# Algebraic approach to the threshold-limited one level

## Statement

A one is written into a DRAM cell by charging the storage capacitance $C_s$ from the bitline through an NMOS access transistor. From time $t=0$ the wordline is held at $V_{PP}$ and the bitline at $V_{BL}$. The storage node starts at $V_0$, has the voltage $V(t)$ and acts as the source. The gate-to-source threshold is taken to rise linearly with the source voltage, $V_T=V_{T0}+(n-1)V$, with a constant body factor $n\ge 1$. The gate overdrive is then

$$V_{PP}-V-V_T=n\,(V_m-V),\qquad V_m=\frac{V_{PP}-V_{T0}}{n}. \tag{1}$$

It vanishes at $V_m$, the threshold-limited one level.

**Result.** Let $V_0<V_m\le V_{BL}$, let the transistor follow the square law with gain factor $\beta$, and let the ratio of the channel capacitance to $C_s$ tend to zero. Then the deficit $u=V_m-V$ obeys

$$V_m-V(t)=\frac{V_m-V_0}{1+\dfrac{n\beta\,(V_m-V_0)\,t}{2C_s}}. \tag{2}$$

The gain factor is defined so that the saturation current is $\beta(V_{GS}-V_T)^2/(2n)$, with $V_{GS}=V_{PP}-V$. With the abbreviations

$$u_0=V_m-V_0,\qquad k=\frac{n\beta}{2C_s},\qquad \tau=\frac{1}{k u_0},$$

the result reads $u=u_0/(1+t/\tau)$. It has three consequences.

**The tail is algebraic.** As $t\to\infty$, the product $t\,u$ tends to $1/k=2C_s/(n\beta)$. The deficit therefore falls as $1/t$, with a coefficient independent of the starting voltage.

**Each halving of the deficit takes twice as long as the one before.** Solving (2) for the time at which the deficit reaches a target $\delta<u_0$ gives

$$t_\delta=\frac{2C_s}{n\beta}\left(\frac1\delta-\frac1{u_0}\right). \tag{3}$$

Successive halvings thus take $\tau$, $2\tau$, $4\tau$ and so on.

**For an initially empty cell, $n$ sets the level but not the time scale.** With $V_0=0$ one has $nu_0=V_{PP}-V_{T0}$, so that

$$V(t)=V_m\,\frac{t}{t+\tau},\qquad \tau=\frac{2C_s}{\beta\,(V_{PP}-V_{T0})}. \tag{4}$$

At fixed $\beta$, $C_s$, $V_{PP}$ and $V_{T0}$, and for $V_{BL}\ge V_{PP}-V_{T0}$, the charging curve for any $n\ge1$ is the curve for $n=1$ divided by $n$.

## Model and conventions

The channel runs from $x=0$ at the storage node to $x=L$ at the bitline contact. All voltages are measured from one fixed reference, and $V_{T0}$ is the threshold for a source at that reference. The electron mobility $\mu$ and the gate capacitance per unit channel length $c$ are constants. For a pillar of radius $r$, surrounded by a gate oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, the coaxial capacitor formula supplies $c$, and $c$ defines the gain factor:

$$c=\frac{2\pi\varepsilon_{ox}}{\ln(1+t_{ox}/r)},\qquad \beta=\frac{\mu c}{L}. \tag{5}$$

Let $\varphi(x,t)$ be the local channel potential. In the gradual-channel approximation the threshold law holds at each point with $\varphi$ in place of $V$. The magnitude of the electron charge per unit length is then

$$Q=c\,[V_{PP}-V_{T0}-n\varphi]=nc\,(V_m-\varphi) \tag{6}$$

for $\varphi\le V_m$, and it is taken as zero below threshold. The electrons move by drift. The current $I$ is counted positive when electrons move towards larger $x$, so that conventional current flows into the storage node:

$$I=\mu Q\,\frac{\partial\varphi}{\partial x},\qquad C_s\frac{dV}{dt}=I(0,t). \tag{7}$$

At the source, $\varphi(0,t)=V(t)$. For $V_{BL}\ge V_m$ the channel is pinched off at the bitline end, where $Q=0$ and $\varphi(L,t)=V_m$. The excess $V_{BL}-V_m$ drops across a pinch-off region whose length is set to zero.

## First derivation: quasi-static current and separation of variables

This route reduces the transistor to a current–voltage law and then integrates the circuit equation. Its premise is that the channel is quasi-static: at each instant the current has the same value at every $x$.

**The current.** Insert (6) into the drift law in (7) and integrate along the channel. Since $I$ does not depend on $x$, the left side gives $IL$, and on the right side $\varphi$ becomes the variable of integration:

$$IL=\mu nc\int_V^{V_m}(V_m-\varphi)\,d\varphi=\frac{\mu nc}{2}\,(V_m-V)^2 .$$

With (1) and (5) this is

$$I=\frac{n\beta}{2}\,u^2=\frac{\beta}{2n}\,(V_{GS}-V_T)^2. \tag{8}$$

The squared overdrive contributes $n^2$ and the integration contributes $1/n$, which leaves the single factor $n$ in (2). The bitline voltage has dropped out. The saturation condition $V_{BL}-V\ge(V_{GS}-V_T)/n$ reduces by (1) to $V_{BL}\ge V_m$. It does not contain $V$, so the transistor stays saturated throughout the write.

**The transient.** Because $du/dt=-dV/dt$, the node equation in (7) becomes

$$\frac{du}{dt}=-k\,u^2. \tag{9}$$

While $u>0$ the variables separate:

$$kt=\int_u^{u_0}\frac{du'}{u'^2}=\frac1u-\frac1{u_0}.$$

The integral diverges as $u\to0$, so the deficit stays positive at every finite time and the separation holds for all $t\ge0$. Solving for $u$ gives $u=u_0/(1+ku_0t)$, which is (2).

**The role of the bitline condition.** Suppose instead that $V_0<V_{BL}<V_m$, and put $d=V_m-V_{BL}$ and $y=V_{BL}-V$. The channel integral now ends at $\varphi=V_{BL}$ and gives

$$I=\frac{n\beta}{2}\left[(y+d)^2-d^2\right],\qquad \frac{dy}{dt}=-k\,y\,(y+2d).$$

The reciprocal $z=1/y$ obeys the linear equation $dz/dt=k(1+2dz)$. Its solution with $y(0)=y_0$ yields

$$y(t)=\frac{2d\,y_0}{(y_0+2d)\,e^{2kdt}-y_0}. \tag{10}$$

The node now approaches the bitline voltage exponentially, at the late-time rate $2kd=n\beta d/C_s$. This rate is the channel conductance at the final voltage divided by $C_s$. It vanishes as $V_{BL}$ rises to $V_m$, and the limit $d\to0$ of (10) is $y_0/(1+ky_0t)$. The algebraic tail thus arises because the current and its slope with respect to $V$ vanish together at $V_m$.

## Second derivation: scaling symmetry of the distributed channel

This route uses neither the terminal law (8) nor a uniform current. It treats the channel charge as a field, obtains the time dependence from a symmetry, and finds the time scale as an eigenvalue.

**The field equation.** Put $w(x,t)=V_m-\varphi(x,t)$. Then (6) and (7) give

$$Q=ncw,\qquad I=-\frac{\mu nc}{2}\,\frac{\partial (w^2)}{\partial x}.$$

Conservation of electrons, $\partial Q/\partial t+\partial I/\partial x=0$, turns these into a nonlinear diffusion equation:

$$\frac{\partial w}{\partial t}=\frac{\mu}{2}\,\frac{\partial^2(w^2)}{\partial x^2}. \tag{11}$$

The conditions at the two ends are

$$w(0,t)=u(t),\qquad w(L,t)=0,\qquad C_s\frac{du}{dt}=\frac{\mu nc}{2}\left.\frac{\partial(w^2)}{\partial x}\right|_{x=0}. \tag{12}$$

**The symmetry.** Neither (11) nor (12) contains the time explicitly, so time may be counted as $\theta=t+t_*$ with a constant $t_*>0$. If $w(x,\theta)$ is a solution, so is $a\,w(x,a\theta)$ for any $a>0$. Indeed, both sides of (11) and of the last condition in (12) acquire the factor $a^2$, and the zero at $x=L$ is preserved.

We seek the solution that this transformation leaves unchanged, $w(x,\theta)=a\,w(x,a\theta)$. Choosing $a=t_*/\theta$ shows that it equals $t_*/\theta$ times its profile at $\theta=t_*$, that is, at $t=0$. With $s=x/L$,

$$w=\frac{u_0\,f(s)}{1+t/t_*},\qquad f(0)=1,\quad f(1)=0. \tag{13}$$

The symmetry has fixed the form of the decay. The shape $f\ge0$ and the constant $t_*$ remain to be found.

**The eigenvalue problem.** Write $g=f^2$, and let primes denote derivatives with respect to $s$. When (13) is inserted into (11) and (12), the common factor $\theta^{-2}$ cancels and leaves

$$g''=-\frac{2L^2}{\mu u_0t_*}\sqrt g,\qquad g'(0)=-\frac{2C_s}{n\beta u_0t_*}.$$

Define the two pure numbers

$$p=\frac{\tau}{t_*},\qquad \eta=\frac{ncL}{C_s},$$

of which $\eta$ is the ratio of the channel capacitance $ncL$ to the storage capacitance. Since $\beta L^2/\mu=cL$, the problem becomes

$$g''=-\eta p\sqrt g,\qquad g(0)=1,\quad g'(0)=-p,\quad g(1)=0. \tag{14}$$

Multiplying by $g'$ and integrating from $s=0$ gives

$$g'^2=p^2+\tfrac43\,\eta p\,\bigl(1-g^{3/2}\bigr).$$

The slope starts negative and $g''\le0$, so $g$ falls monotonically. It must fall from 1 to 0 over a unit interval of $s$, which requires

$$\int_0^1\frac{dg}{\sqrt{p^2+\tfrac43\,\eta p\,(1-g^{3/2})}}=1. \tag{15}$$

The left side decreases continuously with $p$, diverges as $p\to0$ and tends to zero as $p\to\infty$. Hence (15) has one positive root for each $\eta$, and the invariant solution exists.

**Bounds on the eigenvalue.** Multiply the differential equation in (14) by $1-s$ and integrate over the channel. Integration by parts turns the left side into $-g'(0)+g(1)-g(0)=p-1$. Therefore

$$p=\frac{1}{1+m\eta},\qquad m=\int_0^1(1-s)\,f(s)\,ds .$$

The function $g$ is concave, so it lies on or above its chord $1-s$, and it does not exceed its starting value 1. Thus $\sqrt{1-s}\le f\le1$, which gives $2/5\le m\le1/2$ and

$$\frac{1}{1+\eta/2}\le p\le\frac{1}{1+2\eta/5}. \tag{16}$$

**The deficit.** At $x=0$, (13) reads

$$u(t)=\frac{u_0}{1+p\,t/\tau}. \tag{17}$$

As $\eta\to0$ at fixed $\beta$ and $C_s$, both bounds in (16) tend to 1, and (17) becomes (2).

For finite $\eta$, (17) is (2) with $C_s$ replaced by $C_s+m\,ncL$. The ratio of the two deficits is $(1+t/\tau)/(1+pt/\tau)$. It rises from 1 towards $1/p$, so by (16) it does not exceed $1+\eta/2$ at any time.

## What each route assumes

**Both routes** rest on these premises:

- The channel charge is linear in the local potential, as in (6), and is zero below threshold.
- Transport is by drift with constant mobility, without diffusion current or velocity saturation.
- The channel length and $V_{T0}$ do not depend on the bitline voltage, and there is no series resistance.
- The wordline voltage is constant from $t=0$, and $V_0<V_m\le V_{BL}$.
- The capacitance $C_s$ is constant and connects the node to fixed potentials, and the channel current is the sole current into the node.

**The first route** adds the premise of a uniform current, which drops the term $\partial Q/\partial t$ from the continuity equation. The node voltage is then the single state variable, and no initial channel profile has to be specified. This route needs no scaling symmetry, so it also covers a bitline below $V_m$ and gives (10).

**The second route** keeps $\partial Q/\partial t$ and assumes instead that the channel starts with the profile $u_0f(s)$ of the invariant solution. It needs a current that is homogeneous of second degree in $w$, together with the pinch-off condition $w(L,t)=0$, because a fixed nonzero value at that end would change under the scaling. In return it gives the $1/t$ tail for every $\eta$, and the limit $\eta\to0$ enters in the coefficient alone.

In that limit (14) gives $g=1-s$. The square of $w$ is then linear in $x$ and the current is uniform, so the invariant solution satisfies the premise of the first route.

## A model pillar cell

Take a model cell with the following assumed parameters: pillar radius 8 nm, oxide thickness 4 nm, relative oxide permittivity 4, channel length 60 nm, mobility 50 cm²/(V s), $n$ = 1.05, $V_{T0}$ = 0.6 V and $C_s$ = 10 fF. The write conditions are $V_{PP}$ = 1.6 V, $V_{BL}$ = 1.1 V and $V_0$ = 0 V. All values below belong to this model.

Equation (1) gives $V_m$ = 0.952 V, which lies below the bitline voltage. Equation (5) gives $\beta$ = 4.57 × 10⁻⁵ A/V². The first halving takes $\tau$ = 0.437 ns, and the tail coefficient is $1/k$ = 0.416 V ns. The table compares (2) with the exponential $u_0e^{-t/\tau}$, which has the same initial value and slope.

| $t$ (ns) | $V(t)$ (mV) | Deficit from (2) (mV) | $u_0e^{-t/\tau}$ (mV) |
|---|---|---|---|
| 0.5 | 508 | 444 | 304 |
| 1 | 663 | 290 | 96.8 |
| 2 | 782 | 171 | 9.83 |
| 4 | 859 | 93.9 | 0.101 |

By (3), reducing the deficit to one tenth of $u_0$ takes $9\tau$ = 3.94 ns, whereas the exponential would take $\tau\ln10$ = 1.01 ns.

The algebraic deficit (2) is compared in the figure with the exponential $u_0e^{-t/\tau}$, both for the model cell with $u_0$ = 952 mV and $\tau$ = 0.437 ns. The curves start with the same value and slope, but the algebraic one lags behind and crosses the level $u_0/10$ only at $9\tau$, when the exponential has practically vanished.

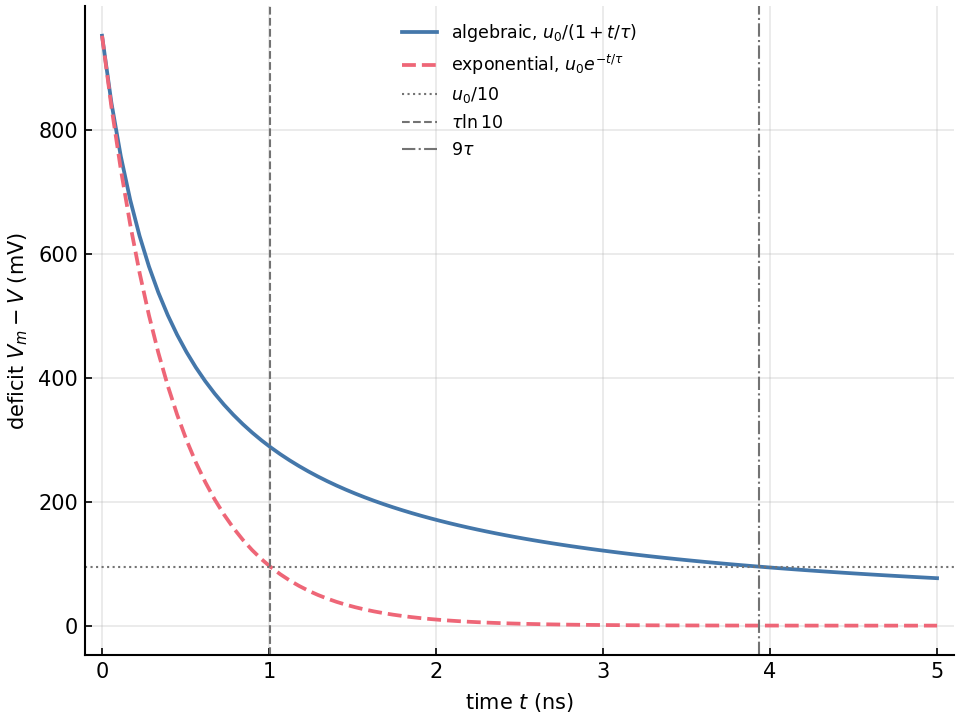

The capacitance ratio is $\eta$ = 0.00346, and the root of (15) is $p$ = 0.99862. The deficit of the second route therefore exceeds that of the first by a fraction that rises from zero towards 0.14 percent.